Landau–Levich film on a vertically withdrawn wafer

Result

A wide, smooth, vertical wafer leaves a deep bath at constant speed U. The liquid has viscosity μ, density ρ and surface tension γ, and it wets the oxidised surface completely. Define

Ca = μU/γ, l = √(γ/(ρg)).

For Ca → 0 the steady film far above the bath has the thickness

h₀ = C l Ca^(2/3), C = 0.946.

Two derivations follow. The first works with the local pressure gradient and computes the film profile as a function of position. The second works with force balances on finite bodies of liquid and encloses C between proven bounds.

Conventions

- x runs down the wafer and y runs from the wafer into the liquid. One face is treated, and all forces are per unit width.
- h(x) is the liquid thickness. A prime on h means d/dx.
- Pressures are relative to the air. The frame is that of the bath, so the wafer has the velocity −U along x.
- Y is height above the flat bath surface.
- The flow is steady, Newtonian and free of inertia. The air exerts no shear, and γ is uniform.

Model case

No property of a named solvent is used. The solvent is a model liquid with assumed viscosity 0.002 Pa s, assumed density 800 kg/m³ and assumed surface tension 0.02 N/m. The withdrawal speed is 5 mm/s and g = 9.81 m/s². These inputs give Ca = 5.00 × 10⁻⁴ and l = 1.60 mm.

ROUTE 1: pressure gradient, profile in position, matched curvature

Step 1. Flow in the thin region

Where the slope is small, the pressure is uniform across the layer and equals −γh″. The momentum equation along x is

μ ∂²u/∂y² = −γh‴ − ρg.

The conditions are u = −U at y = 0 and ∂u/∂y = 0 at y = h. Two integrations give

u = −U + [(γh‴ + ρg)/μ] (hy − y²/2).

Integration over the thickness gives the downward flux

−Uh + (γh‴ + ρg) h³/(3μ).

In steady flow this flux does not depend on x. Leave out ρg for the moment; Step 5 checks this. In the flat film the flux is then −Uh₀, so

h‴ = 3Ca (h − h₀)/h³.

Step 2. Scaled equation

Put h = h₀η and x = Lξ with L = h₀(3Ca)^(−1/3). With primes on η meaning d/dξ, all parameters drop out:

η‴ = (η − 1)/η³.

The flat film lies at ξ → −∞. There η = 1 + w with w‴ = w, whose solutions are e^ξ and e^(−ξ/2) times cos or sin of √3ξ/2. The last two grow towards ξ → −∞, so the film leaves flatness as e^ξ. Its amplitude can be changed by a shift of ξ, so the profile that rises from the film is fixed up to a shift.

Towards the bath η grows and η‴ approaches 1/η². With η growing as ξ², this is of order ξ^(−4) and can be integrated, so η″ tends to a constant κ. The remaining task is to find κ.

Step 3. Computing κ

Replace the infinite ξ axis by 0 < ζ < 1 through the fixed map

ξ = 2/ζ − ln[(1 + ζ)/(1 − ζ)], dξ/dζ = −2/[ζ²(1 − ζ²)].

The flat film is at ζ = 1 and the bath side at ζ = 0. Write η = G(ζ)/ζ². The conditions on G are:

- G(1) = 1, because η → 1 in the film.
- G′(0) = 0, which removes the term linear in ξ from the far parabola and so fixes the shift.
- κ = G(0)/2, because ζ ≈ 2/ξ far out and hence η ≈ G(0)ξ²/4.

All three are built into

G = 1 + Σ cⱼ(1 − ζ^(j+2)), j = 0 … 9.

The ten coefficients follow from the differential equation at the ten points

ζᵢ = ½[1 + cos(π(2i + 1)/20)], i = 0 … 9.

Newton's method solves these equations. For a current profile η, the correction δ that is subtracted obeys, at the ten points,

δ‴ + (2/η³ − 3/η⁴)δ = η‴ − (η − 1)/η³.

The start is G = 1 + 0.3(1 − ζ⁴). After three corrections

κ = 0.6430.

Two checks support this value. At ζ = 1/2, which is not one of the ten points, both sides of the differential equation agree to one part in a thousand. The integral of (η − 1)/η³ over all ξ, which must equal the total rise of η″ from 0 to κ, reproduces κ to one part in ten thousand.

Step 4. Static meniscus and matching

Below the thin region the liquid is treated as static. Let φ be the inclination of its surface from the horizontal and s the arc length towards the wafer. The Young–Laplace law and geometry give

dφ/ds = Y/l², dY/ds = sin φ.

Dividing one by the other gives sin φ dφ = Y dY/l². The surface is flat at Y = 0, so

1 − cos φ = Y²/(2l²).

Complete wetting makes the static surface tangent to the wafer, φ = π/2. This happens at Y = √2 l, where the curvature is Y/l² = √2/l.

For L ≪ x ≪ l both descriptions hold. The thin region gives the curvature h″ = κh₀/L² = κ(3Ca)^(2/3)/h₀. Equating it to √2/l yields

h₀ = (κ 3^(2/3)/√2) l Ca^(2/3).

Hence C = κ 3^(2/3)/√2 = 0.9458.

Step 5. Consistency of the limit

The result itself gives the size of the terms that were dropped:

- Slope scale in the thin region: h₀/L = (3Ca)^(1/3).
- Weight against viscous stress: ρgh₀²/(3μU) = C²Ca^(1/3)/3.
- Length of the thin region against the meniscus: L/l = C(Ca/3)^(1/3).

Each vanishes as Ca^(1/3). The last ratio also shows that hydrostatic pressure changes the curvature by L/l² across the thin region, which vanishes relative to √2/l. For the model case the three values are 0.11, 0.024 and 0.052.

ROUTE 2: force balances, integral equation, two-sided bounds

Step 1. Wall traction from least dissipation

At a given section let the velocity profile be the one of least viscous dissipation ∫μ(∂u/∂y)² dy for its flux and its wall velocity. Variation with a multiplier for the flux makes ∂²u/∂y² constant, and the free end at y = h gives ∂u/∂y = 0 there. So

u = −U + a(hy − y²/2).

With weight left out, as in the limit above, the flux is −Uh₀. This requires −Uh + ah³/3 = −Uh₀, hence a = 3U(h − h₀)/h³. The wall pulls the liquid upwards with the traction

τ = μah = 3μU(h − h₀)/h².

Step 2. Balance along the wafer

Take all liquid, with its surface, between the flat film and the section at x. For small slope the forces along +x are:

- surface tension at the two ends: γ(1 − h′²/2) − γ;
- suction on the lower section: γhh″;
- wall traction: −∫τ dx, taken from the flat film to x.

Their sum is zero:

γ(hh″ − h′²/2) = ∫τ dx.

With the scales h₀ and L = h₀(3Ca)^(−1/3) this becomes

ηη″ − η′²/2 = ∫ (η − 1)/η² dξ.

Step 3. One integral equation

Let η increase from the film to the bath, and use z = η^(−1/2) as the variable, so that z = 1 is the film and z = 0 the bath side. The unknown is W(z) = η′²/η.

The left side of the balance is ½η² dW/dη = −(dW/dz)/(4z). On the right, dξ = dη/η′ turns the integral into 2∫(1 − t²)/√W(t) dt from z to 1. Therefore

dW/dz = −8z ∫ (1 − t²)/√W(t) dt, t from z to 1.

Integrating once more with W(1) = 0 and exchanging the order of integration gives

W(z) = T[W](z) = 4 ∫ (1 − t²)(t² − z²)/√W(t) dt, t from z to 1.

The map T has two useful properties:

- It reverses order: a larger W gives a smaller T[W].
- For a number a > 0, T[aW] = a^(−1/2) T[W].

Step 4. Bounds from iteration

Start with W₀ = (1 − z²)² and put Wₙ₊₁ = T[Wₙ]. The first step is elementary:

W₁ = 4∫(t² − z²) dt = (4/3)(1 − z)²(1 + 2z).

W₂ is at least W₀ everywhere. To see this, write both as integrals of 4(t² − z²) times a weight. The weight is t for W₀ and (√3/2)(1 + t)/√(1 + 2t) for W₂. The second weight is at least the first, since

3(1 + t)² − 4t²(1 + 2t) = (1 − t)(3 + 9t + 8t²) ≥ 0.

Now let W be the solution and a the largest number for which W ≥ aW₀. It is positive: W and W₀ are positive for 0 ≤ z < 1, and their ratio tends to 1 at z = 1, because η′ ≈ η − 1 near the film gives W ≈ 4(1 − z)². Applying T twice gives first

W ≤ a^(−1/2) W₁,

and then

W ≥ a^(1/4) W₂ ≥ a^(1/4) W₀.

By the definition of a this means a ≥ a^(1/4), so a ≥ 1 and W ≥ W₀. Applying T repeatedly to this inequality gives

W ≤ W₁, W ≥ W₂, W ≤ W₃, W ≥ W₄.

Step 5. Evaluating the bounds

With v = √(1 + 2z), the second iterate has the closed form

W₂ = (√3/4)[(4/21)v⁷ + (8/15)v⁵ − 2√3v⁴ − (4/3)v³ + 4√3v² + 2√3/35].

At z = 0 this gives W₂(0)/2 = 27/35 − 8√3/105, while W₁(0)/2 = 2/3.

The plot below shows the starting function W₀ and the iterates W₁ and W₂ against z, from the bath side at z = 0 to the film at z = 1. The solution W lies in the narrow band between W₂ and W₁. This band is widest at z = 0, the end that determines C, and closes towards the film.

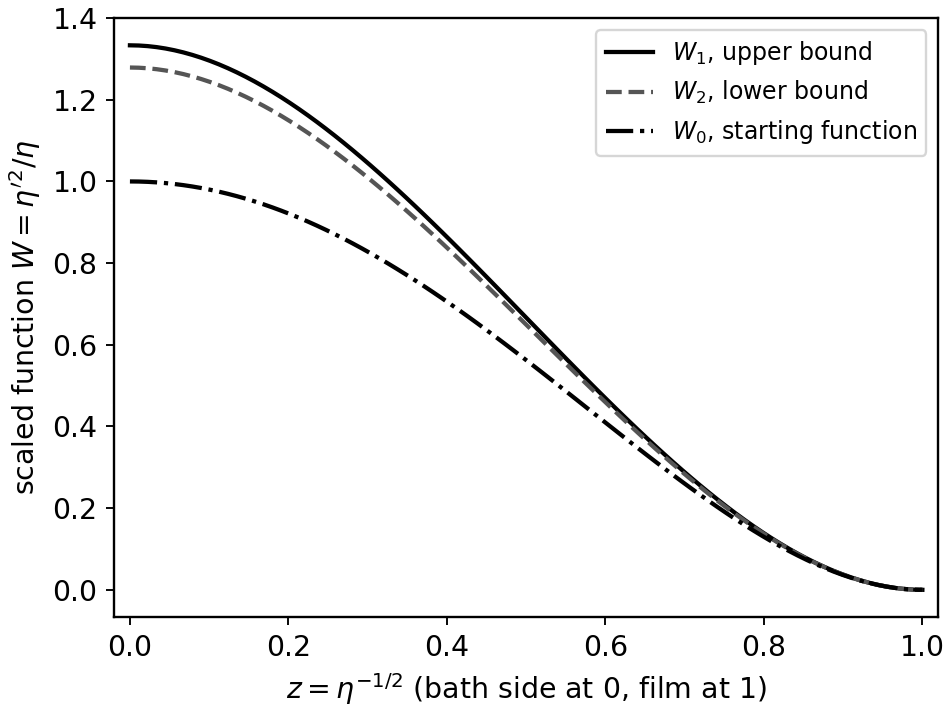

For the next two steps, write Wₙ = (1 − z)²Φₙ(z). The factor (1 − z)² cancels, and with t = z + (1 − z)r

Φₙ₊₁(z) = 4 ∫ r(1 + t)(t + z)/√Φₙ(t) dr, r from 0 to 1.

At z = 0 this yields W₃(0) = 1.2872 and W₄(0) = 1.2859.

Step 6. Static meniscus from a horizontal balance

Consider the static liquid surface between height Y and the distant flat bath. Three horizontal forces act on this sheet:

- tension at the flat end, γ, away from the wafer;
- tension at height Y, γh′/√(1 + h′²), towards the wafer;
- the pressure difference, ∫ρgY dY = ½ρgY², towards the wafer.

Thus ½ρgY² = γ[1 − h′/√(1 + h′²)]. Complete wetting gives h′ = 0 at the top, at height √2 l.

At a small distance x below the top, Y = √2 l − x. To leading order h′ = √2 x/l, and integration gives h = x²/(√2 l). Hence

h′²/h = 2√2/l.

In the thin region the same quantity is (3Ca)^(2/3) W/h₀, and it tends to (3Ca)^(2/3) W(0)/h₀ on the bath side. Equality in the overlap L ≪ x ≪ l gives

h₀ = [3^(2/3) W(0)/(2√2)] l Ca^(2/3).

The bounds on W(0) now become bounds on C:

- from W₂ and W₁: 0.9405 ≤ C ≤ 0.9806;
- from W₄ and W₃: 0.9457 ≤ C ≤ 0.9467.

The midpoint of the narrower interval is 0.9462 and its half-width is 5 × 10⁻⁴. The value 0.9458 from Route 1 lies inside this interval.

THE WAFER AT 5 mm/s

For the model liquid the formula gives

h₀ = 9.51 µm.

This is also the liquid volume left per unit area on one face, before drainage or evaporation. Written out, the result is

h₀ = C (μU)^(2/3) γ^(−1/6) (ρg)^(−1/2).

Three consequences follow:

- Doubling U multiplies h₀ by 2^(2/3).
- Halving h₀ at fixed liquid properties requires U to fall by the factor 2^(3/2), here to 1.77 mm/s.
- At fixed μ, ρ and U, a lower γ makes the film thicker, with the power −1/6. The smaller l does not offset the larger Ca.

WHAT EACH ROUTE ASSUMES

Both routes

- Steady withdrawal of a wide, smooth, vertical wafer from a deep, wide bath.
- A Newtonian liquid with constant μ, ρ and γ, no inertia, no slip at the wafer and no shear from the air.
- Complete wetting, so that the static meniscus meets the wafer tangentially.
- No evaporation, surfactant or surface-tension gradient.
- Ca → 0, so that slopes in the thin region vanish, weight drops out there and an overlap L ≪ x ≪ l exists.

Route 1

- The pressure is uniform across the thin layer and is set by the curvature h″.
- The static surface obeys the Young–Laplace law point by point, and matching is done on its curvature.
- κ comes from a polynomial representation with ten coefficients. Its accuracy is supported by the off-point residual, the integral of η‴ and the bounds of Route 2.

Route 2

- The velocity profile at each section has least dissipation for its flux, and viscous normal stress is left out of the balance along the wafer.
- The thickness increases from the film to the bath, so that it can serve as the variable. Matching is done on h′²/h.
- The order-reversing map proves the bounds. Numerical integration enters in the evaluation of W₃(0) and W₄(0).